Germanium pile-up ahead of a receding oxidation front

I consider a SiGe alloy etched in cycles. An ozone step oxidises the surface and a second step removes the oxide. The oxide takes up Ge in a smaller proportion than the alloy offers at the interface, and the rejected Ge stays in the alloy. I want the steady Ge profile ahead of the front, the areal amount of piled-up Ge, and the etched depth over which the pile-up forms.

1. Premises and conventions

(a) The problem is one-dimensional. The alloy fills a half-space and starts with the uniform Ge fraction c₀, where 0 < c₀ < 1. Fractions are atomic fractions of Si plus Ge.

(b) The alloy has a constant number N of lattice sites per volume, each holding one Si or one Ge atom. Diffusion exchanges Si and Ge, so their fluxes relative to the lattice are equal and opposite. The diffusivity D > 0 is constant in space, time and composition.

(c) If one cycle of duration t_c consumes a depth h of alloy, I replace the stepwise motion of the alloy/oxide interface by uniform motion at the average speed v = h/t_c.

(d) Let cₛ be the Ge fraction in the alloy right at the interface. For each lattice site that the front consumes, the oxide takes up q cₛ Ge atoms and 1 − q cₛ Si atoms. The uptake factor q is a positive constant. No Ge returns from the oxide, and none is stored in a separate interface layer.

The coordinate z is the distance from the interface into the alloy. The interface sits at z = 0, and the unetched bulk lies at large z.

2. Transport equation in the frame of the front

Let x be a coordinate fixed to the lattice, pointing into the alloy, with the front at x = vt. Then z = x − vt. Relative to the lattice, Fick's law gives the Ge flux −N D ∂c/∂x, counted positive into the alloy.

Seen from the front, the lattice moves towards z = 0 at speed v and carries the Ge density N c with it. The Ge flux in the direction of increasing z is therefore

J = −N D ∂c/∂z − N v c.   (1)

Ge is conserved inside the alloy, so N ∂c/∂t = −∂J/∂z. Inserting (1) and dividing by N gives

∂c/∂t = D ∂²c/∂z² + v ∂c/∂z.   (2)

3. Condition at the interface

The Ge that reaches the front per area and time is −J at z = 0. The front consumes N v sites per area and time, and by premise (d) the oxide takes up N v q cₛ Ge atoms in doing so. With no storage at the interface the two rates are equal:

D ∂c/∂z + v c = v q c   at z = 0.   (3)

I check that the Si balance agrees. The Si fraction is 1 − c, so the Si flux towards the front, divided by N, is

v(1 − c) − D ∂c/∂z = v − (v c + D ∂c/∂z) = v − v q cₛ = v(1 − q cₛ).

This is the Si uptake of premise (d). One interface condition thus balances both elements.

For q < 1, condition (3) reads D ∂c/∂z = −v(1 − q)cₛ. The slope at the interface is negative, and diffusion carries the rejected Ge into the alloy.

4. Steady profile

In the steady state ∂c/∂t = 0, and (2) becomes

d/dz (D dc/dz + v c) = 0.

The bracket is independent of z. I call its value v A, with A a constant, and get

D dc/dz + v (c − A) = 0.

Multiplying by exp(vz/D)/D turns the left side into a total derivative:

d/dz [(c − A) exp(vz/D)] = 0.

Hence c = A + B exp(−vz/D) with a second constant B. Far from the front the alloy is unchanged, so c → c₀ as z → ∞, and A = c₀.

The bracket therefore has the value v c₀ at every depth, including z = 0. There (3) says that it equals v q cₛ. Equating the two gives

q cₛ = c₀,   so   cₛ = c₀/q.   (4)

The value at z = 0 is also c₀ + B, which fixes B = c₀/q − c₀. The steady profile is

c(z) = c₀ + (c₀/q − c₀) exp(−vz/D).   (5)

Its decay length is D/v. Equation (4) also shows that in the steady state the oxide takes up Ge and Si in the bulk proportion, whatever the value of q. The interface fraction rises until the reduced uptake factor is compensated.

5. Admissible uptake factors

An atomic fraction cannot exceed 1. Applied to (4), this requires q ≥ c₀. Since (5) is monotonic between cₛ and c₀, the whole profile then lies between 0 and 1.

The sign of the effect depends on q:

• For c₀ ≤ q < 1 the exponential term is positive, and Ge piles up.
• For q = 1 the term vanishes, and the alloy stays uniform.
• For q > 1 the term is negative, and (5) describes depletion.

For q < c₀ the stated premises allow no steady state, because (4) would demand more Ge atoms than there are sites at the interface.

6. Areal excess

The excess M is the number of Ge atoms per area above the bulk level:

M = N ∫₀^∞ (c − c₀) dz = N (c₀/q − c₀) ∫₀^∞ exp(−vz/D) dz.

The last integral is D/v, so

M = N c₀ (1/q − 1) D/v.   (6)

Dividing by N c₀ gives the thickness of original alloy that contains the same number of Ge atoms, (1/q − 1) D/v.

7. Approach to the steady state

Equation (5) is useful for an etch that starts from uniform alloy if the profile actually tends to it. I prove this for c₀ ≤ q < 1, within the class of solutions whose weighted deviations, defined below, are square-integrable with their first derivatives and vanish at infinity.

Let w(z,t) be the steady profile (5) minus the actual c(z,t). Both satisfy (2) and (3), which are linear, so w satisfies them too. I write w = exp(−vz/2D) f. Differentiating gives

∂w/∂z = exp(−vz/2D) [∂f/∂z − (v/2D) f],
∂²w/∂z² = exp(−vz/2D) [∂²f/∂z² − (v/D) ∂f/∂z + (v²/4D²) f].

In (2) the first-derivative terms cancel, and the terms in f add up to v²/4D − v²/2D = −v²/4D. What remains is

∂f/∂t = D ∂²f/∂z² − (v²/4D) f,   (7)

and (3) becomes

D ∂f/∂z = v (q − 1/2) f   at z = 0.   (8)

I multiply (7) by f, integrate over z, integrate the diffusion term by parts and use (8). With F = ∫₀^∞ f² dz, G = ∫₀^∞ (∂f/∂z)² dz and f₀ = f(0,t), this gives

(1/2) dF/dt = v (1/2 − q) f₀² − D G − (v²/4D) F.   (9)

If q ≥ 1/2, the first term is not positive, and the right side is at most −(v²/4D) F.

If q < 1/2, I set b = 1/2 − q > 0 and bound the first term. Because f vanishes at infinity, f₀² = −2 ∫₀^∞ f ∂f/∂z dz. The inequality 2|rs| ≤ a r² + s²/a then gives f₀² ≤ a G + F/a for any a > 0. Choosing a = D/(v b), I find

v b f₀² ≤ D G + (v² b²/D) F.

In (9) the terms in G cancel, which leaves

(1/2) dF/dt ≤ −(v²/D)(1/4 − b²) F = −q(1 − q)(v²/D) F.

In both cases (1/2) dF/dt ≤ −λF, with

λ = q(1 − q) v²/D for q < 1/2,   λ = v²/4D for q ≥ 1/2.   (10)

It follows that √F falls at least as fast as exp(−λt). For a uniform start, w(z,0) = (cₛ − c₀) exp(−vz/D), so f(z,0) = (cₛ − c₀) exp(−vz/2D). The initial F is therefore (cₛ − c₀)² D/v, which is finite. Hence F → 0.

The excess converges as well. By the Cauchy–Schwarz inequality,

|∫₀^∞ w dz| ≤ (∫₀^∞ exp(−vz/D) dz)^(1/2) √F = √(D F/v) → 0.

8. The fraction stays between its initial and steady values

I also need the transient profile to be physical. Let f₋ = min(f, 0). Multiplying (7) by f₋ instead of f leads to (9) with f₋ in place of f, and the same bounds follow. A uniform start has f > 0, so f₋ is zero initially and remains zero. Therefore w ≥ 0, and c never exceeds the steady profile.

For the lower bound I write c − c₀ = exp(−vz/2D) g. The function g obeys (7), and (3) becomes

D ∂g/∂z = v (q − 1/2) g − v (1 − q) c₀   at z = 0.

Multiplying the equation for g by g₋ = min(g, 0) and integrating gives the terms of (9) for g₋, plus the term v(1 − q) c₀ g₋(0,t). This extra term is not positive, so the decay bound still holds. Since g₋ starts at zero, it remains zero, and c ≥ c₀.

Together, c₀ ≤ c(z,t) ≤ c₀ + (cₛ − c₀) exp(−vz/D). With q ≥ c₀ the transient fraction stays between 0 and 1.

9. Etched depth needed to build the pile-up

Let M(t) now be the excess at time t, with M(0) = 0. Integrating (2) over z and using (3) at the interface gives

dM/dt = N (v c₀ − v q c(0,t)) = N v q [cₛ − c(0,t)],   (11)

where the last form uses c₀ = q cₛ. The excess grows because the oxide initially takes up q c₀ Ge atoms per consumed site, while the bulk supplies c₀.

I define the build-up time T as the time integral of the missing interface fraction, divided by its initial value:

T = ∫₀^∞ [cₛ − c(0,t)] dt / (cₛ − c₀).

Section 8 shows that the integrand is not negative. Integrating (11) from t = 0 to ∞ and using the convergence of M(t) to (6) gives

N v q (cₛ − c₀) T = N (cₛ − c₀) D/v.

Therefore

T = D/(q v²),   and the depth etched in this time is   v T = D/(q v).   (12)

The build-up depth exceeds the decay length D/v by the factor 1/q. A smaller uptake factor gives a higher interface fraction and also a longer approach to it.

10. Numerical illustration: a model Si0.9Ge0.1 alloy under slow ozone-based etching

The bulk Ge fraction is c₀ = 0.1. I prescribe a slow process that consumes h = 0.1 nm of alloy per cycle, with a cycle time of 60 s. The remaining parameters are assumed: D = 0.005 nm²/s, q = 0.4, and N = 5 × 10²² cm⁻³. The results belong to this model alloy.

The average recession speed is

v = h/t_c = 0.00167 nm/s,

and the decay length is

D/v = 3 nm.

The depth removed per cycle is smaller than this length. The assumed q lies between c₀ and 1, so the pile-up is admissible. From (4), the interface fraction is

cₛ = c₀/q = 0.250.

At a distance of 5 nm from the interface, (5) gives c = 0.128.

From (6), the areal excess is

M = N c₀ (1/q − 1) D/v = 2.25 × 10¹⁵ cm⁻².

This is the Ge content of 4.50 nm of the original alloy.

The steady profile (5) is plotted for four uptake factors q, with c₀ = 0.1 and D/v = 3 nm held fixed. Ge piles up at the interface for the two values below 1, the alloy stays uniform for q = 1, and it is depleted for q = 2. At the marked distance D/v, each non-uniform profile has lost all but a fraction 1/e of its interface deviation from c₀.

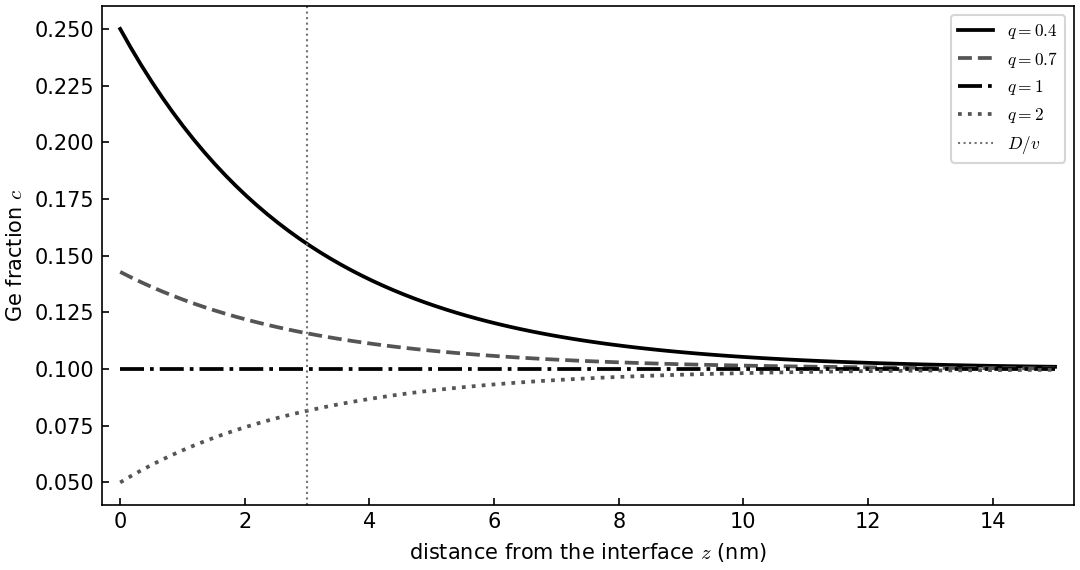

For the build-up, (12) gives T = 4500 s, or 75 cycles, during which 7.50 nm of alloy is etched. Over the whole approach the Ge uptake per consumed site rises from q c₀ = 0.0400 at the start to c₀ = 0.1 in the steady state.

Since q < 1/2 here, the first form in (10) applies. The weighted deviation √F falls by at least a factor e in each interval 1/λ = 7500 s, which corresponds to 12.5 nm of etched alloy.

For this model, the steady pile-up therefore has an interface Ge fraction of 0.250, a decay length of 3 nm and an areal excess of 2.25 × 10¹⁵ Ge atoms per cm².